Appendix. The assumption of a common charge-to-mass ratio in Larmor's theorem

A.1 Where the assumption enters

Consider nonrelativistic particles of charge q_k and mass m_k in a static uniform field B along z. We use SI units and the symmetric gauge A = ½ B × r, and e > 0 is the elementary charge. Particle k has orbital angular momentum l_k, spin s_k and spin magnetic moment g q_k s_k/2m_k. The field-free Hamiltonian is H₀ = Σ p_k²/2m_k + V. The potential V is independent of the momenta and invariant under a common rotation of all particles about z, so H₀ commutes with the total angular momentum J_z = L_z + S_z.

With ρ_k² = x_k² + y_k², the kinetic energy of each particle expands as

(p_k − q_k A)²/2m_k = p_k²/2m_k − (q_k B/2m_k) l_kz + q_k²B²ρ_k²/8m_k.   (A1)

Adding the spin energies gives

H = H₀ + Σ Ω_k (l_kz + g s_kz) + W,   (A2)

where Ω_k = −q_k B/2m_k and W = Σ q_k²B²ρ_k²/8m_k.

In a frame turning about z with angular velocity Ω, counted positive for counterclockwise rotation, the state is exp(iΩtJ_z/ħ) times the laboratory state. Since H commutes with J_z, the Hamiltonian in that frame is H′ = H − ΩJ_z, or

H′ = H₀ + W + Σ (Ω_k − Ω) l_kz + Σ (gΩ_k − Ω) s_kz.   (A3)

The assumption enters at this step. There is one Ω to choose, and it cancels every orbital coefficient in (A3) if all particles share one ratio q/m. The choice Ω = −qB/2m then gives, with no expansion in B,

H′ = H₀ + W + (g − 1)ΩS_z.   (A4)

This is Larmor's theorem, with its second-order remainder W and its residual spin term.

For electrons of mass m bound to a fixed nucleus, Ω = eB/2m, and Ω keeps this meaning below. We take V to be independent of spin and consider singlet states, on which the spin term vanishes. A sublevel with L_z = ħμ then moves by ħΩμ to first order in B. The electric dipole rule Δμ = 0, ±1 turns a line of frequency ν₀ into the normal triplet ν₀ + ν_L Δμ, where ν_L = Ω/2π.

A nucleus of finite mass takes part in the motion, and its Ω_k has the opposite sign to that of the electrons. The assumption then fails, and a term linear in B survives in (A3).

A.2 The neutral atom with a moving core

Let N electrons at positions R_i be bound to a spinless core of charge +Ne and mass M at R_c. Write ε = m/M and M_t = M + Nm. The potential depends on the relative positions r_i = R_i − R_c and is invariant under rotations and inversion.

The angular momenta in (A3) refer to a fixed origin and contain the motion of the atom as a whole, which has to be separated first. Let R be the centre of mass, P its conjugate momentum and p_i the momentum conjugate to r_i. Define

Q = Σ r_i,   Π = Σ p_i.

Then R_c = R − (m/M_t)Q. The canonical momenta in the laboratory are p_i + (m/M_t)P for electron i and −Π + (M/M_t)P for the core. We write the wave function as

Ψ = exp{(i/ħ)[K·R − (e/2)(B × R)·Q]} ψ(r₁, …, r_N),   (A5)

with a constant vector K. Moving the momenta through the phase factor replaces p_i by p_i − (e/2) B × R and P by K + (e/2) B × Q. Adding eA(R_i) for an electron and −NeA(R_c) for the core gives the kinetic momenta that act on ψ:

π_i = p_i + (e/2) B × r_i + (m/M_t)K,
π_c = −Π + (e/2) B × Q + (M/M_t)K.   (A6)

The coordinate R has cancelled because the atom is neutral. Hence K, the pseudomomentum, is conserved. Inserting (A6) into Σ π_i²/2m + π_c²/2M + V yields

H = H₀ + Ω(L_z − εΛ_z) + W + e²B²(Q_x² + Q_y²)/8M + K²/2M_t + (e/M_t) K·(B × Q).   (A7)

From here on the symbols refer to the internal motion:

H₀ = Σ p_i²/2m + Π²/2M + V,
L = Σ r_i × p_i,
Λ = Q × Π,
W = (e²B²/8m) Σ ρ_i².

We set K = 0, which removes the last two terms of (A7), and define line frequencies as differences of K = 0 levels divided by h. In the frame that turns the internal coordinates at Ω,

H′ = H₀ + W − εΩΛ_z + e²B²(Q_x² + Q_y²)/8M.   (A8)

The first correction to Larmor's theorem is the term −εΩΛ_z, of first order in both ε and B. Below we keep the orders B, εB and B² and drop the order εB², which includes the last term of (A8). The dependence of the field-free levels on ε is absorbed in ν₀.

The correction differs from the remainder in symmetry. Reflection in a plane containing z leaves H₀ + W unchanged and reverses L_z. With a fixed nucleus, the sublevels μ and −μ therefore coincide in the rotating frame at any B. The same reflection reverses Λ_z, so the new term can separate them.

A.3 The orbital g factor

Separating the terms with i = j in Q × Π gives

Λ = L + C,   C = Σ_(i≠j) r_i × p_j.   (A9)

Take a singlet level of H₀ with nonzero orbital angular momentum. We assume that it has no degeneracy beyond that in μ, and that its distance from other singlet levels is large compared with the matrix elements of W and εΩΛ_z. First-order perturbation theory then applies. Since C is a vector operator, the Wigner–Eckart theorem gives ⟨C_z⟩ = κħμ, with one number κ for the whole level. The laboratory shift linear in B is g_L ħΩμ, where

g_L = 1 − ε(1 + κ).   (A10)

For one electron C is absent, so the orbital term linear in B in (A7) at K = 0 is (1 − ε)ΩL_z, and rotation at (1 − ε)Ω removes this term. For several electrons κ can differ from level to level. To first order in ε it may be evaluated with the states for ε = 0.

We evaluate it in a model of a neutral atom with two electrons outside a rigid core. They move independently in a common local central potential. One occupies the lowest orbital a, of s symmetry. The other occupies an orbital b, of p or d symmetry, with magnetic quantum number μ. The spatial singlet state is

ψ = [a(1)b(2) + b(1)a(2)]/√2.

The direct terms of ⟨C⟩ vanish, because r and p have zero expectation value in an orbital of definite parity. The two exchange terms are complex conjugates of each other, so

⟨C⟩ = ⟨a|r|b⟩ × ⟨b|p|a⟩ + complex conjugate.   (A11)

For a d orbital, a and b have the same parity and both matrix elements vanish. Thus κ = 0 in the ¹D level.

For a p orbital with μ = 1, write b = (b_x + i b_y)/√2 with real Cartesian orbitals, and put ξ = ⟨a|x|b_x⟩. Then

⟨a|r|b⟩ = ξ(1, i, 0)/√2.

In a local potential, p equals im/ħ times the commutator of the one-electron Hamiltonian with r. If ħω_ba is the energy of b above a, this gives

⟨b|p|a⟩ = imω_ba ξ(1, −i, 0)/√2.

The z component of the cross product in (A11) is mω_ba ξ². Consequently ⟨C_z⟩ = ħf, where

f = 2mω_ba ξ²/ħ

is the one-electron oscillator strength from a to the p shell. Since a is the lowest orbital, no oscillator strength from it is negative, and the Thomas–Reiche–Kuhn sum rule gives 0 ≤ f ≤ 1. The g factors of the two model levels are

g_D = 1 − ε,   g_P = 1 − ε(1 + f).   (A12)

For f > 0 they differ, so no single rotating frame removes the linear shift from both levels.

A.4 A check with harmonic binding

Let each electron be tied to the core by a spring of constant γ. Then ξ² = ħ/2mω_ba and f = 1, so (A12) predicts g_P = 1 − 2ε.

The same number follows from the laboratory equations of motion. Let the two electrons move together with complex coordinate ζ = x + iy, and let Z be the corresponding coordinate of the core:

m d²ζ/dt² = −γ(ζ − Z) + ieB dζ/dt,
M d²Z/dt² = 2γ(ζ − Z) − 2ieB dZ/dt.

Solutions proportional to exp(iωt) require

ω²[ω² − (eB/m)(1 − 2ε)ω − (γ/m)(1 + 2ε) − 2ε(eB/m)²] = 0.   (A13)

The two nonzero roots, ω₊ > 0 and ω₋ < 0, have the sum (eB/m)(1 − 2ε). One quantum in either mode gives the ¹P state with μ = +1 or −1. These states are therefore separated by ħ(ω₊ − |ω₋|) = 2ħΩ(1 − 2ε), as (A12) requires.

A.5 The line pattern

Consider emission from the ¹D level to the ¹P level, with Δμ = μ_D − μ_P. To the orders kept, the component frequencies are

ν = ν₀ + ν_L Δμ + δ_M + δ_W.

The mass correction δ_M follows from g_D μ_D − g_P μ_P and (A12):

δ_M = εν_L (f μ_P − Δμ).   (A14)

For f > 0 it divides each member of the triplet into three components, one for each μ_P.

The shift δ_W is the difference of ⟨W⟩/h between the two levels, in which the contribution of orbital a cancels. We have ρ² = r² sin²θ, and the angular average of sin²θ is (2 + 2μ²)/5 in a p orbital and (10 + 2μ²)/21 in a d orbital. Writing the mean square radii of these orbitals as n_p a₀² and n_d a₀², with a₀ the Bohr radius, we obtain

δ_W = w[n_d (10 + 2μ_D²)/21 − n_p (2 + 2μ_P²)/5],   (A15)

where w = e²B²a₀²/8mh. Reversing both magnetic quantum numbers reverses δ_M and leaves δ_W unchanged.

To define the centroid of each member, we take equally populated upper sublevels and zero-field line strengths. The weights are then proportional to the squared Clebsch–Gordan coefficients ⟨1 μ_P; 1 Δμ|2 μ_D⟩². For μ_P = 1, 0, −1 they stand in the ratio 6:3:1 when Δμ = +1, 3:4:3 when Δμ = 0, and 1:3:6 when Δμ = −1. The mean of μ_P is thus Δμ/2.

The two outer centroids receive the same shift from W. It cancels in half their separation, which is

ν_split = ν_L [1 − ε(1 − f/2)].   (A16)

The mass correction cancels in their midpoint, which lies above ν₀ by

δ_mid = w(11n_d/15 − 17n_p/25).   (A17)

A.6 Size for the cadmium line

Take the cadmium singlet line at λ = 643.8 nm, a field B = 1 T and an atomic mass of 114 amu. We represent the line by the ¹D → ¹P transition of the two-electron model, with M equal to the atomic mass less the mass of the two electrons. The values f = 0.8, n_p = 15 and n_d = 60 are assumed. The corrections below are those of this model, and are not data on cadmium.

The Larmor frequency is ν_L = 14.00 GHz, corresponding to a wavelength interval λ²ν_L/c = 19.4 pm. The mass ratio is ε = 4.81 × 10⁻⁶. The scales of the two corrections are εν_L = 67.4 kHz and w = 14.9 kHz. Equations (A14) and (A15) give the following components, with weights normalised within each member.

Δμ | μ_D → μ_P | weight | δ_M (kHz) | δ_W (kHz)
+1 | 2 → 1 | 6/10 | -13.5 | 587
+1 | 1 → 0 | 3/10 | -67.4 | 421
+1 | 0 → −1 | 1/10 | -121.2 | 247
0 | 1 → 1 | 3/10 | 53.9 | 332
0 | 0 → 0 | 4/10 | 0 | 336
0 | −1 → −1 | 3/10 | -53.9 | 332
−1 | 0 → 1 | 1/10 | 121.2 | 247
−1 | −1 → 0 | 3/10 | 67.4 | 421
−1 | −2 → −1 | 6/10 | 13.5 | 587

The components 1 → 1 and −1 → −1 coincide when the nucleus is fixed, even with W included. The motion of the core separates them by 2fεν_L = 108 kHz.

By (A16), the triplet splitting falls below ν_L by 40.4 kHz, a fraction 2.89 × 10⁻⁶ of its value. This reduction does not depend on the assumed radii. Over the whole range 0 ≤ f ≤ 1 allowed by the sum rule, it lies between 33.7 and 67.4 kHz.

The second-order remainder moves the midpoint of the outer members by δ_mid = 503 kHz, which is 12.5 times the reduction of the splitting. The remainder grows as B² and the mass correction as B, so the two are equal at B = 80 mT, and below that field the mass correction is the larger. At 1 T the remainder dominates the displacement of each outer centroid from its Larmor position, while the change in their separation, to the orders kept, comes from the unequal charge-to-mass ratios.

The reduction of the splitting (A16) and the midpoint shift (A17) are compared in the figure as functions of B, for f = 0.8, n_p = 15 and n_d = 60. On the logarithmic axes they are straight lines of slopes 1 and 2, which cross at 80 mT. The third line, εν_L, is the largest reduction the model allows, reached at f = 0, and with these radii even it falls below δ_mid above 0.13 T.

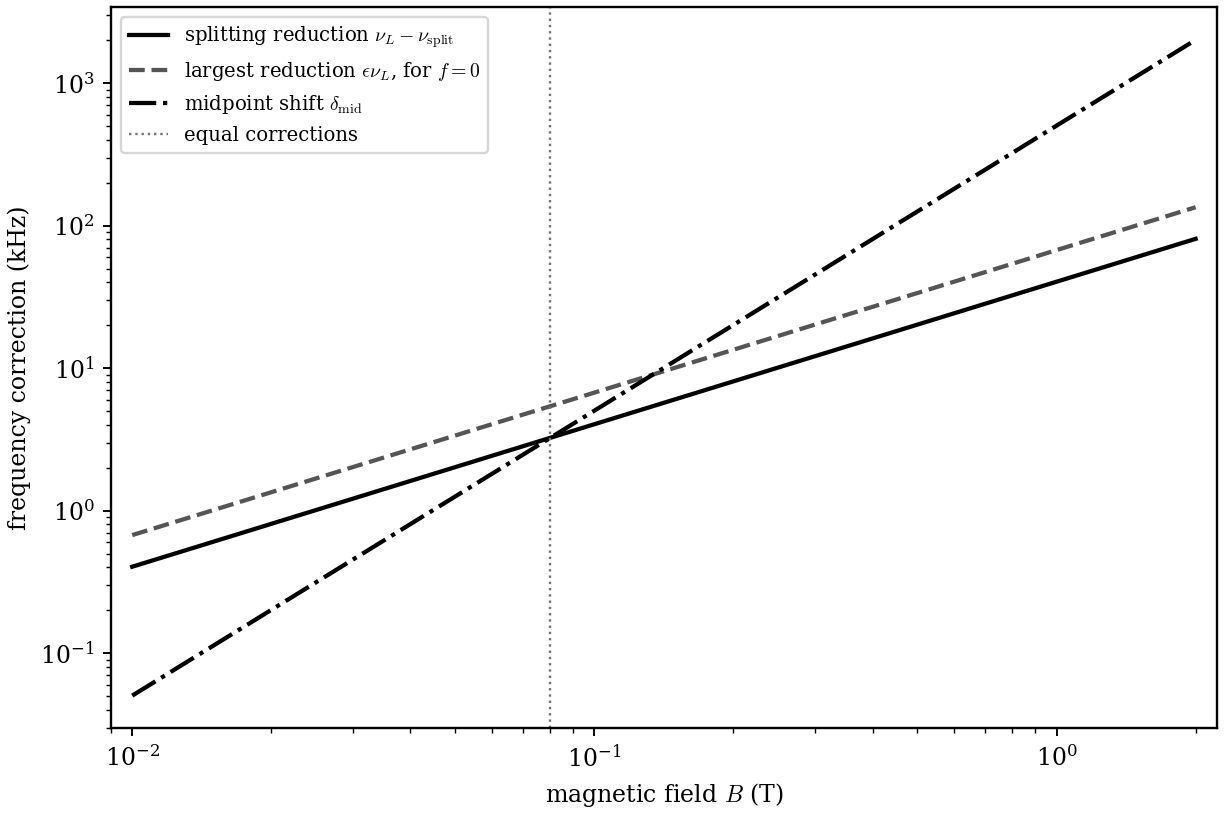

